\section*{One power function for the charge-exchange cathode sheath}

\subsection*{What I want to show}

I take a plane sheath between a plasma and a molybdenum cathode in xenon. The claim is that, for a constant ion mean free path $\lambda$ much shorter than the sheath thickness $s$, the ion current density is
\begin{equation}
J_i=\frac23\left(\frac53\right)^{3/2}\varepsilon_0\left(\frac{2e\lambda}{\pi M}\right)^{1/2}\frac{V^{3/2}}{s^{5/2}} .
\label{law}
\end{equation}
Here $V>0$ is the voltage across the sheath, $M$ the ion mass and $e$ the elementary charge. My small model has one basis function for the potential, with one free exponent. I solve it in closed form, put numbers in, and then compare it with the general solution and with a kinetic ion density.

\subsection*{Premises and signs}

The coordinate $x$ runs from the sheath edge, $x=0$, to the cathode, $x=s$. The potential is $\phi(0)=0$ and $\phi(s)=-V$, so the field $E=-\phi'$ points towards the cathode and is positive. I assume:
\begin{enumerate}
\item The sheath is steady. It holds singly charged ions and no electrons, and no ionization takes place in it, so $J_i$ does not depend on $x$.
\item Each charge-exchange collision replaces the moving ion by one at rest. The free path is exponentially distributed with mean $\lambda$, whatever the ion speed.
\item The field changes little over one mean free path, so the ion density follows from the local field.
\item The field vanishes at the sheath edge, $E(0)=0$.
\end{enumerate}
The cathode enters as an absorbing plane at fixed potential. No property of molybdenum appears in the law.

\subsection*{Ion speed from the free flights}

In a locally uniform field, an ion that started at rest a distance $d$ upstream has speed $v=(2eEd/M)^{1/2}$. The ion flux is $J_i/e$, so $J_i/(e\lambda)$ ions are created at rest per unit volume and time. A fraction $e^{-d/\lambda}$ of them survives the distance $d$. Each group contributes its flux divided by its speed to the density, which gives
\begin{equation}
n=\frac{J_i}{e}\int_0^\infty\frac{e^{-d/\lambda}}{\lambda}\left(\frac{M}{2eEd}\right)^{1/2}\mathrm{d}d
=\frac{J_i}{e}\left(\frac{\pi M}{2eE\lambda}\right)^{1/2}.
\end{equation}
The mean speed $u=J_i/(en)$ is therefore
\begin{equation}
u=\sqrt{aE},\qquad a=\frac{2e\lambda}{\pi M}.
\label{speed}
\end{equation}
The factor $\pi$ in the law comes from this average over flight distances.

With Poisson's equation, $\varepsilon_0E'=en=J_i/u$, I get the local sheath equation
\begin{equation}
J_i=\varepsilon_0\,E'\sqrt{aE}.
\label{local}
\end{equation}

\subsection*{The model with one basis function}

I write the potential as a single power,
\begin{equation}
\phi(x)=-V\left(\frac{x}{s}\right)^p,\qquad p>1 .
\label{mode}
\end{equation}
The amplitude is fixed by the cathode voltage, and $p>1$ makes the field vanish at the edge. Two unknowns remain, $p$ and $J_i$. The derivatives are
\begin{equation}
E=\frac{pV}{s}\left(\frac{x}{s}\right)^{p-1},\qquad
E'=\frac{p(p-1)V}{s^2}\left(\frac{x}{s}\right)^{p-2}.
\end{equation}
I insert them into \eqref{local}:
\begin{equation}
J_i=\varepsilon_0\sqrt a\;p^{3/2}(p-1)\,\frac{V^{3/2}}{s^{5/2}}\left(\frac{x}{s}\right)^{(3p-5)/2}.
\label{insert}
\end{equation}
The left side does not depend on $x$, so the last exponent must be zero. This fixes $p=5/3$, and then
\begin{equation}
p^{3/2}(p-1)=\left(\frac53\right)^{3/2}\frac23 .
\end{equation}
That is the prefactor of \eqref{law}. The single function satisfies the local equation at every $x>0$ and both boundary values of the potential, with no residual left over.

The same steps give the collisionless law. Ions that start at rest at the edge and fall freely have $u=(-2e\phi/M)^{1/2}$, which is proportional to $x^{p/2}$. Constancy of the current now requires $p-2+p/2=0$, so $p=4/3$, and
\begin{equation}
J_C=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}}{s^2}.
\label{child}
\end{equation}
Both laws contain $V^{3/2}$. The extra factor $s^{-1/2}$ arises because the collisional speed follows the local field, which scales as $V/s$, while the free-fall speed follows the potential, which scales as $V$.

\subsection*{Numbers}

The gas pressure is 6 Pa. I assume a gas temperature of 300 K and a charge-exchange cross-section $\sigma$ of 1 nm$^2$, independent of energy. The ion mass is 131.29 amu. With the ideal gas law,
\begin{equation}
\lambda=\frac{k_BT}{P\sigma},
\end{equation}
where $P$ is the pressure and $T$ the gas temperature. This gives $\lambda=$ 0.690 mm. I set $V=$ 1000 V and $s=$ 10 mm, so $\lambda/s=$ 0.0690. The charge-exchange current and the mean ion speed and impact energy at the cathode rest on the assumed cross-section and temperature, so these values belong to the model sheath.

\begin{center}
\begin{tabular}{lcc}
Quantity & Charge exchange & Free fall\\
\hline
Exponent $p$ & $5/3$ & $4/3$\\
Ion current density (A/m$^2$) & 0.722 & 1.51\\
Cathode field (V/mm) & 167 & 133\\
Current factor when $s$ doubles & 0.177 & 0.250\\
\end{tabular}
\end{center}

Dividing \eqref{law} by \eqref{child} gives
\begin{equation}
\frac{J_i}{J_C}=\frac32\left(\frac53\right)^{3/2}\left(\frac{\lambda}{\pi s}\right)^{1/2},
\end{equation}
here 0.478. The two formulas cross at $s=\frac{9}{4}\left(\frac{5}{3}\right)^3\lambda/\pi$, which is 3.32 mean free paths. For thicker sheaths the charge-exchange law gives the smaller current at equal $V$ and $s$.

The mean ion speed at the cathode follows from \eqref{speed} as 7.34 km/s. For the impact energy I average over arriving ions. Their last flight distances have mean $\lambda$, so the mean energy is
\begin{equation}
\langle\mathcal E\rangle=eE(s)\lambda=\frac53\,\frac{\lambda}{s}\,eV ,
\end{equation}
or 115 eV, against 1000 eV for free fall through the whole sheath.

Pressure enters through $\lambda\propto 1/P$ at fixed temperature. At fixed $V$ and $s$ the current scales as $P^{-1/2}$. At fixed $J_i$ and $V$ the thickness scales as $P^{-1/5}$, so doubling the pressure multiplies $s$ by 0.871.

\subsection*{Comparison with the general local solution}

I now drop the power form and integrate \eqref{local} directly, with an arbitrary entry field $E_0=E(0)\ge0$:
\begin{equation}
E^{3/2}=E_0^{3/2}+\frac{3J_ix}{2\varepsilon_0\sqrt a}.
\label{general}
\end{equation}
For $E_0=0$ this is $E\propto x^{2/3}$, the field of the mode with $p=5/3$. One basis function thus contains the whole solution of the local problem, and \eqref{law} holds without a fitting error.

For $E_0=rE(s)$ with $0\le r<1$, integrating the field over the sheath gives
\begin{equation}
\frac{V}{s}=\frac35\,E(s)\,\frac{1-r^{5/2}}{1-r^{3/2}} .
\end{equation}
Equation \eqref{general} at $x=s$ gives $J_i=\tfrac23\varepsilon_0\sqrt a\,E(s)^{3/2}(1-r^{3/2})/s$. I eliminate $E(s)$ and divide by the current $J_0$ of \eqref{law} at the same $V$ and $s$:
\begin{equation}
\frac{J_i}{J_0}=\frac{(1-r^{3/2})^{5/2}}{(1-r^{5/2})^{3/2}} .
\label{entry}
\end{equation}
The ratio tends to 1 as $r\to0$. As a trial I take for $E_0$ the field that the mode has at $x=\lambda$, so $r=(\lambda/s)^{2/3}$. The ratio is then 0.851. Since this $r$ vanishes with $\lambda/s$, the correction from such an entry field vanishes in the limit $\lambda\ll s$.

\subsection*{Comparison with the kinetic density}

Premise 3 replaced the true flights by flights in a uniform field. I test it by keeping the potential \eqref{mode} with $p=5/3$ and computing the density from the actual potential drops. Ions enter at $x=0$ at rest. At the cathode, with $\delta=\lambda/s$ and starting points $x'=s\cos^{6/5}\theta$, the ratio of kinetic to local density is
\begin{equation}
\mathcal R(\delta)=\sqrt{\frac{5\delta}{3\pi}}\left[e^{-1/\delta}+\frac{6}{5\delta}\int_0^{\pi/2}\cos^{1/5}\theta\;
e^{-(1-\cos^{6/5}\theta)/\delta}\,\mathrm{d}\theta\right].
\end{equation}
The first term counts ions that have not collided since the edge. The integral counts those created inside the sheath.

For small $\delta$ I expand the potential drop over a flight, $Ed-E'd^2/2$. The inverse speed gains the factor $1+E'd/(4E)$. The mean of $d$ with weight $d^{-1/2}e^{-d/\lambda}$ is $\lambda/2$, and at the cathode $E'/E=2/(3s)$. Hence
\begin{equation}
\mathcal R(\delta)=1+\frac{\delta}{12}+O(\delta^2).
\end{equation}
For the model sheath the full integral puts the kinetic density 0.60 \% above the local one at the cathode. The linear term alone gives 0.58 \%.

The mode is a pure power, so the ratio at an interior point $x$ is $\mathcal R(\lambda/x)$. At $x=\lambda$ the excess is 16 \%. For $x\to0$ the first term gives $\mathcal R\to[5\lambda/(3\pi x)]^{1/2}$, which diverges. The local density therefore fails in an edge layer whose thickness is of order $\lambda$. In the mode, the first mean free path carries the fraction $(\lambda/s)^{5/3}$ of the voltage, here 1.2 \%. This fraction and the density error at the cathode both vanish as $\lambda/s\to0$, the limit in which \eqref{law} is stated.

The ratio of kinetic to local density falls towards 1 with distance from the sheath edge. The plot shows the full $\mathcal R(\lambda/x)$ and its linear approximation $1+\lambda/(12x)$ for the mode with $p=5/3$; against $x/\lambda$ no other parameter enters. At $x=\lambda$ the linear term gives an excess of only 8.3 \%, well below the full result, while many mean free paths from the edge the two curves merge.

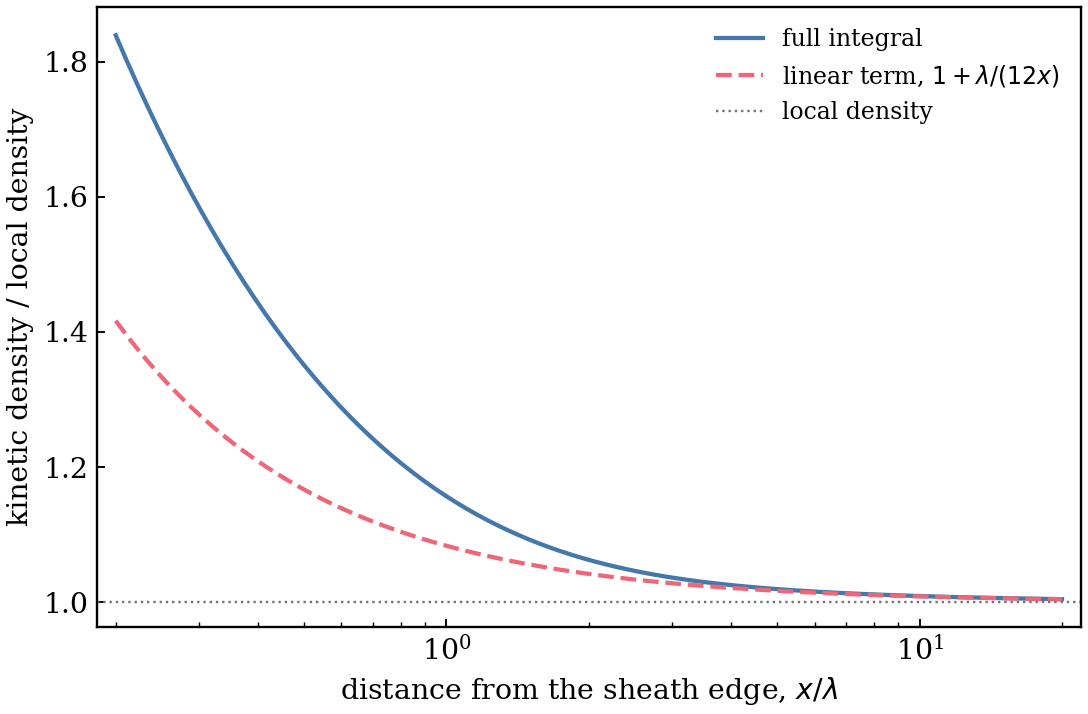

